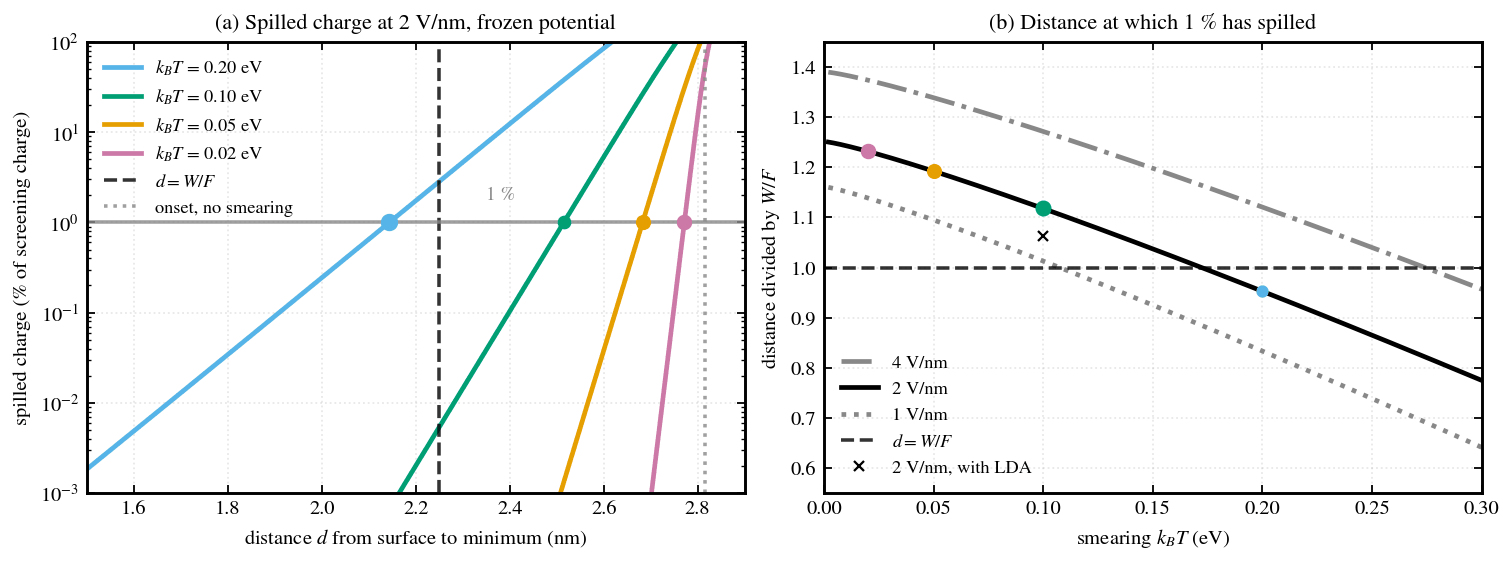

**Remark on the claimed range of $d=W/F$.** The authors conclude that, for smearing up to $k_BT=0.10$ eV, the simple formula keeps the spilled charge below 1 % of the screening charge at all three fields. For 1 V/nm, this does not follow from the figure.

The curves describe a metal slab with work function $W=4.5$ eV in a dipole-corrected sawtooth field. $F$ is the slope of the electron's potential energy in vacuum, and $d$ is the distance from the surface to the artificial minimum. The potential is frozen: spilled electrons do not act back on it. Only the black cross in panel (b) includes that response, with LDA, and it exists for one field and one smearing.

The cross lies about 0.055 below the teal disc. Lowering the level in the minimum by an energy $\delta$ brings the threshold closer by about $\delta/F$, which is $\delta/W$ on this axis. The gap therefore means

$$\delta\approx0.055\times4.5\ \text{eV}\approx0.25\ \text{eV}.$$

Now compare that gap with the clearance between the dotted curve and the dashed line at the same smearing.

The shift should be somewhat smaller at 1 V/nm. One per cent of the screening charge is then half as much, in a well wider by $2^{1/3}$, so the density falls by $2^{4/3}$. If the attraction follows the cube root of the density, $\delta$ falls by $2^{4/9}\approx1.36$, to about 0.18 eV, or 0.04 on the axis. This still exceeds the clearance, so the claim probably fails there.

The range I would accept at present, with Fermi–Dirac smearing and the 1 % criterion, is:

- **2 V/nm:** up to 0.10 eV, supported by the cross. Shifting the whole black curve down by 0.055 would extend this to about 0.14 eV, but that is an extrapolation. By 0.20 eV the formula has failed even in the frozen potential: in panel (a), see how much has spilled where the light blue line meets the dashed one.
- **4 V/nm:** up to 0.10 eV is plausible. The dash-dotted curve has a clearance of about 0.27 there, so the level would have to drop by some 1.2 eV to use it up.
- **1 V/nm:** up to about 0.08 eV, where the dotted curve still stands 0.04 above the dashed line. This limit rests on my scaling estimate alone.

**What is needed.** Please compute the self-consistent 1 % threshold at 1 V/nm for $k_BT=0.06$, 0.08 and 0.10 eV, and add the results to panel (b) as crosses. A cross above the dashed line at 0.10 eV would restore the claim for this field; one below it would require a field-dependent limit. A further point at 2 V/nm near 0.14 eV would test whether the shift stays constant along the curve.